Dear colleague,

A junctionless transistor has one doping type from source to drain, which I take to be n-type. Its body therefore conducts at flat band, and the gate has to drive the majority carriers, here electrons, out to turn it off. I derive here the gate voltage V_T at which the depletion layers of two facing gates meet. I then show what this voltage means when the edges of those layers are not sharp, and evaluate it for a model of your fin.

1. Premises and conventions

The coordinate x runs across the fin from its midplane. The body has thickness t and occupies −a ≤ x ≤ a, with a = t/2. I use SI units, q > 0 is the elementary charge, permittivities are absolute, and a prime means d/dx. Charges and capacitances are per unit area of sidewall.

P1. Potential and electron density depend on x alone. The gate length L and the fin height H are taken so large compared with t that the ends, top and foot of the fin do not enter.

P2. The body has a uniform permittivity ε_s and a uniform density N of donors, all ionised and treated as a continuous charge. It contains electrons of density n(x) and no holes.

P3. Each sidewall carries an oxide of thickness t_ox and permittivity ε_ox, which holds no charge inside and passes no current. The capacitance of one gate oxide is C_ox = ε_ox/t_ox. Each interface with the body holds a fixed sheet charge Q_f, and has neither traps nor a dipole layer.

P4. Both gates are ideal conductors of work function W_G and stand at the same voltage V_G, measured from the source. The structure and its state are mirror symmetric about x = 0.

P5. The drain voltage is infinitesimal and the electrons are in equilibrium with the source, so the Fermi level E_F is constant through the body. The density n is a local function of the potential, without quantisation into subbands.

I measure the electrostatic potential ψ(x) from its value in a neutral body. The conduction band edge then lies at

E_c(x) = E_F − ζ − qψ(x),

where ζ is the height of the Fermi level above the band edge in the neutral body. A negative ψ raises the band edge and removes electrons. With the electron affinity χ, the work function of the neutral body is W_S = χ − ζ. Work functions, χ and ζ are energies.

One more premise fixes the function n(ψ) for V_G ≤ V_FB, where V_FB is the flat-band voltage defined below.

P6. Depletion is abrupt: n = N where ψ = 0, and n = 0 where ψ < 0.

Section 2 does not need P6. Sections 3 to 5 use it, and sections 6 and 7 replace it by Fermi–Dirac statistics.

2. The gate voltage in terms of the state of the body

By P1 and P2, Poisson's equation in the body is

ψ″ = −q(N − n)/ε_s.   (1)

By P4 the potential is even in x, so ψ′(0) = 0 and it suffices to treat the half 0 ≤ x ≤ a. I write ψ_0 = ψ(0) for the centre potential and ψ_s = ψ(a) for the surface potential. Integrating (1) over this half gives its net charge,

Q = q ∫₀ᵃ (N − n) dx = −ε_s ψ′(a).   (2)

No flux crosses the midplane, so each gate faces the charge of one half of the body.

The oxide holds no charge, and its field E_ox, counted positive along +x, is therefore uniform. Gauss's law applied to a box that reaches from the midplane into the oxide gives ε_ox E_ox = Q + Q_f. The potential of the gate side of the oxide relative to its body side is then

φ_ox = −E_ox t_ox = −(Q + Q_f)/C_ox.   (3)

To connect this with the applied voltage, follow the local vacuum level. The Fermi level of the gate is E_F − qV_G, so the vacuum level at the gate is E_F − qV_G + W_G. At the surface of the body it is E_F + W_S − qψ_s. With no dipole layers, the first exceeds the second by the change of an electron's potential energy across the oxide, which is −qφ_ox. Solving for V_G gives

V_G = (W_G − W_S)/q + ψ_s + φ_ox.   (4)

Flat band is the state in which the body is neutral throughout, so that ψ = 0 and Q = 0. Equations (3) and (4) place it at

V_FB = (W_G − χ + ζ)/q − Q_f/C_ox.   (5)

Subtracting (5) from (4), with (3) inserted, leaves

V_G − V_FB = ψ_s − Q/C_ox.   (6)

The work functions and the fixed charge have gone into V_FB. What remains is to find ψ_s and Q.

3. Partial depletion

Lower the gate voltage below V_FB. Under P6 the charge density is zero or positive, so by (1) the potential cannot rise from the centre towards the surface. The region with ψ < 0 is therefore a layer next to the surface. Call its width w. The neutral core that remains has the half-width b = a − w.

In the core ψ = 0 and ψ′ = 0. There is no sheet charge at x = b, so both are continuous there. In the layer b ≤ x ≤ a, equation (1) reads ψ″ = −qN/ε_s. Two integrations starting from x = b give

ψ′(x) = −qN(x − b)/ε_s,

ψ(x) = −qN(x − b)²/(2ε_s).   (7)

At the surface x − b = w. Hence ψ_s = −qNw²/(2ε_s), and (2) gives Q = qNw, the charge of the uncovered donors. Inserting both into (6),

V_G = V_FB − qNw²/(2ε_s) − qNw/C_ox.   (8)

The right side decreases strictly as w grows, so each gate voltage in this regime belongs to one width. To find that width, introduce ℓ = ε_s/C_ox, the thickness of semiconductor that has the same capacitance as one oxide. Multiplying (8) by 2ε_s/(qN) turns it into

w² + 2ℓw = 2ε_s(V_FB − V_G)/(qN).

The root that vanishes at flat band is

w = √[ℓ² + 2ε_s(V_FB − V_G)/(qN)] − ℓ.   (9)

4. The threshold voltage

I define the threshold as the gate voltage at which the neutral core vanishes. The two depletion layers then meet at the midplane, b = 0 and w = t/2. Putting this width into (8) gives the result,

V_T = V_FB − qNt²/(8ε_s) − qNt/(2C_ox).   (10)

It holds under P1 to P6, with C_ox the capacitance per area of one gate. I shall abbreviate its two terms and their sum as

V_body = qNt²/(8ε_s),   V_ox = qNt/(2C_ox),   Δ = V_body + V_ox,   (11)

so that V_T = V_FB − Δ. The term V_body is the drop from the centre to the surface along a parabola of half-width t/2. Its factor 1/8 is the 1/2 of the parabola times the 1/4 from (t/2)². The term V_ox is the drop that the donor charge of half the body, qNt/2, produces across one oxide. Both lower the threshold, because positive donors must be faced by negative charge on the gates. Their ratio is V_body/V_ox = t/(4ℓ), so the oxide term is the larger one for t < 4ℓ.

You can reach the same voltage from the off side. If the body is empty of electrons, (1) and ψ′(0) = 0 give

ψ(x) = ψ_0 − qNx²/(2ε_s).   (12)

Then ψ_s = ψ_0 − V_body and Q/C_ox = V_ox, and (6) becomes

ψ_0 = V_G − V_T.   (13)

Under P6 an empty body requires ψ < 0 everywhere. The maximum of (12) is ψ_0, so the body is empty for V_G < V_T, and electrons first return at the midplane when V_G reaches V_T. Equation (13) also shows that below threshold the whole potential profile follows the gate volt for volt, since the charge in the body no longer changes.

Equation (10) tells you how the threshold responds to the dimensions. Under P5, ζ does not depend on t, and so by (5) neither does V_FB. Differentiation gives

∂V_T/∂t = −qNt/(4ε_s) − qN/(2C_ox).   (14)

The doping enters V_FB through ζ, and the oxide thickness enters it through Q_f/C_ox. For these two I therefore differentiate the distance from flat band:

∂(V_T − V_FB)/∂N = −Δ/N,   ∂(V_T − V_FB)/∂t_ox = −qNt/(2ε_ox).   (15)

By (14), the threshold shift caused by a small error in thickness is proportional to the doping.

5. The electron charge above threshold

Let n_s be the number of electrons per unit sidewall area, counted through the whole thickness, and let s = n_s/(Nt) be the fraction of the flat-band electrons still present. Between threshold and flat band, P6 gives n_s = 2Nb. Subtracting (10) from (8),

V_G − V_T = qN(a² − w²)/(2ε_s) + qN(a − w)/C_ox.

Now a − w = b and a² − w² = 2ab − b². With b = n_s/(2N) this becomes

V_G − V_T = qn_s/C_T − qn_s²/(8ε_s N),   (16)

where

C_T = 2/[1/C_ox + t/(2ε_s)].

The capacitance of the two gates together, C = q dn_s/dV_G, follows from the derivative of (16):

dV_G/dn_s = q/C_T − qn_s/(4ε_s N) = (q/2)(1/C_ox + w/ε_s),

C = 2/(1/C_ox + w/ε_s).   (17)

Each gate thus reaches the edge of the core through its oxide and its depletion layer in series. The capacitance falls from 2C_ox at flat band to C_T as the threshold is approached from above.

Suppose in addition that the mobility μ is uniform and independent of bias. The channel conductance is then G = qμn_s H/L, proportional to n_s. If you draw the tangent to G(V_G) at a point where the fraction s remains, it meets the voltage axis at V_G − n_s dV_G/dn_s. On inserting (16) the terms linear in n_s cancel, and the intercept is

V_ext = V_T + qn_s²/(8ε_s N) = V_T + s²V_body.   (18)

Under these premises a linear extrapolation therefore lies above V_T by s²V_body, and it tends to V_T as the point of tangency approaches threshold.

6. The same voltage without abrupt depletion

I now keep P1 to P5 and replace P6 by Fermi–Dirac statistics at temperature T, in one isotropic parabolic band of effective mass m* with two spin states. With k_B the Boltzmann constant and ħ the reduced Planck constant,

n = N_c F((ζ + qψ)/(k_B T)),   N_c = 2[m*k_B T/(2πħ²)]^(3/2),   (19)

F(η) = (2/√π) ∫₀^∞ √y dy/[1 + exp(y − η)].

Neutrality at ψ = 0 fixes ζ through N_c F(ζ/(k_B T)) = N. I write n = N g(ψ). The function g is positive and strictly increasing, equals 1 at ψ = 0, and tends to zero as ψ → −∞.

First consider the shape of the potential. Equation (1) now reads ψ″ = (qN/ε_s)[g(ψ) − 1], so ψ″ has the sign of ψ. Starting from the midplane with zero slope, ψ therefore moves steadily away from zero, and ψ_s and ψ′(a) both have the sign of ψ_0. By (2) and (6), so has V_G − V_FB. For V_G < V_FB it follows that ψ is negative throughout, and that both ψ and n decrease from the centre to the surface.

Next integrate (1) twice from the midplane and exchange the order of the two integrations. The result is

ψ_0 − ψ_s = (q/ε_s) ∫₀ᵃ (a − x)(N − n) dx.

Use this to eliminate ψ_s from (6), and take Q from (2):

V_G − V_FB = ψ_0 − q ∫₀ᵃ (N − n) K(x) dx,   (20)

K(x) = 1/C_ox + (a − x)/ε_s.

The weight K(x) is the inverse capacitance between the plane x and the nearer gate. The donor part of the integral is

qN ∫₀ᵃ K dx = qNa/C_ox + qNa²/(2ε_s) = Δ.

Since V_FB − Δ = V_T, equation (20) becomes

V_G − V_T = ψ_0 + q ∫₀ᵃ n(x) K(x) dx.   (21)

No form of n(x) was used in obtaining (21). The voltage (10) therefore keeps a meaning without P6: it is the constant that relates gate voltage to centre potential once the electrons have gone.

They do go as V_G is lowered. The integral in (21) is positive, so ψ(x) ≤ ψ_0 < V_G − V_T, and hence n < N g(V_G − V_T), which tends to zero. In this limit the potential approaches (12) with (13). The argument of F becomes large and negative, the 1 in the denominator of its integrand drops out, and F(η) → exp(η). Integrating (19) across the body then gives the limiting law

n_s → N_c t_eff exp{[ζ + q(V_G − V_T)]/(k_B T)}.   (22)

The effective thickness t_eff is the integral of exp[−q²Nx²/(2ε_s k_B T)] from −a to a. With u = qV_body/(k_B T) the exponent is −u(x/a)², so that

t_eff = t (√π/2) erf(√u)/√u.   (23)

The thickness t_eff does not depend on the gate voltage. In the limit (22), n_s therefore falls by a factor of ten for each decrease of V_G by (k_B T/q) ln 10. The position of this exponential tail on the voltage axis is set by V_T − ζ/q and the prefactor N_c t_eff.

7. The electrons that remain at V_T

With Fermi–Dirac statistics the body is not empty at V_G = V_T. The remaining fraction s can be bounded on both sides without solving (1).

For the surface, the definition of s gives Q = qNa(1 − s), so Q/C_ox = (1 − s)V_ox. Putting V_G − V_FB = −Δ into (6) yields

ψ_s = −V_body − sV_ox.

For the centre, note that n(x) and K(x) both decrease on 0 ≤ x ≤ a. By Chebyshev's integral inequality, the mean of the product of two decreasing functions is at least the product of their means. The mean of n is sN, so the last term of (21) is at least sΔ. The left side of (21) is zero at threshold, and therefore

ψ_0 ≤ −sΔ.

Finally, s is the mean of g(ψ(x)) over the body, and so lies between g(ψ_s) and g(ψ_0). Because g increases with its argument,

g(−V_body − sV_ox) ≤ s ≤ g(−sΔ).   (24)

Define s₁ and s₂ by the corresponding equalities,

s₁ = g(−V_body − s₁V_ox),   s₂ = g(−s₂Δ).   (25)

In each equation the left side minus the right side increases strictly with the unknown, is negative at 0 and is positive at 1. Each therefore has one root between 0 and 1, and (24) is equivalent to

s₁ ≤ s ≤ s₂.   (26)

If g approaches the step of P6, so that g(ψ) → 0 for every negative ψ, then s₂ → 0. The empty body of section 4 is recovered in that limit.

8. Numerical illustration

Take your InGaAs fin, with t = 15 nm and N = 2 × 10¹⁸ cm⁻³, under an aluminium oxide gate dielectric of thickness t_ox = 3 nm, at T = 300 K. I represent it by a model with these assumed parameters: ε_s = 14 ε₀ and ε_ox = 9 ε₀, where ε₀ is the vacuum permittivity; m* = 0.04 free-electron masses; W_G − χ = 0.2 eV; and Q_f = 0. The figures that follow belong to this model under the premises above, and are not measured properties of the two materials.

One oxide has the capacitance C_ox = 2.66 μF/cm², which corresponds to ℓ = 4.67 nm. At flat band the body holds Nt = 3.00 × 10¹² electrons per cm², and at full depletion each gate faces half that number of donors. The two terms of (11) are

V_body = 72.7 mV,

V_ox = 90.5 mV.

The oxide term is the larger, since t/(4ℓ) = 0.804. Their sum gives

V_T − V_FB = -163.2 mV.

Of the assumed parameters, this difference involves just the two permittivities.

The plot below shows Δ = V_FB − V_T and its two terms (11) against the fin thickness, with N = 2 × 10¹⁸ cm⁻³, t_ox = 3 nm and both permittivities held fixed. The oxide term grows linearly with t and is the larger in thin fins, while the body term grows quadratically and overtakes it at t = 4ℓ = 18.7 nm. Your fin, at 15 nm, lies a little below this crossing, where neither term can be neglected.

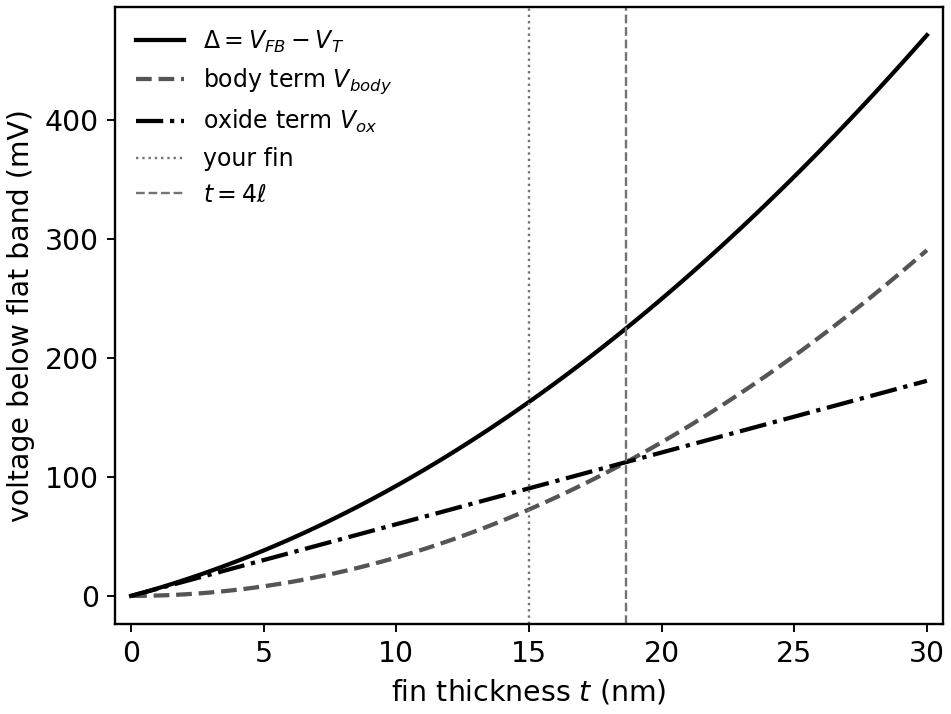

To place it on the voltage axis we need ζ. Equation (19) gives N_c = 2.01 × 10¹⁷ cm⁻³, and the neutrality condition gives ζ = 140.7 meV, so the Fermi level of the neutral body lies inside the band. Equation (5) then gives V_FB = 340.7 mV, and (10) gives

V_T = 177.5 mV.

By (14), this threshold changes by −15.7 mV per nanometre of added fin thickness. By (15), with Q_f = 0, it changes by −30.2 mV per nanometre of added oxide. Under P6 the capacitance of the two gates falls from 5.31 μF/cm² at flat band to C_T = 2.04 μF/cm² at threshold.

With Fermi–Dirac statistics in place of P6, the bounds (26) show that between 25 and 42 percent of the flat-band electrons are still in the model fin at V_T. For the tail, u = 2.81 and t_eff = 7.79 nm, and the limiting slope is 59.5 mV per decade. The limiting law (22) reaches the fraction s = 0.001 at a gate voltage 243 mV below V_T. You should therefore read the value V_T = 177.5 mV as the full-depletion voltage of the abrupt model and as the reference voltage in (21) and (22); emptying this degenerate model fin to that fraction takes, by (22), a gate voltage of −65 mV.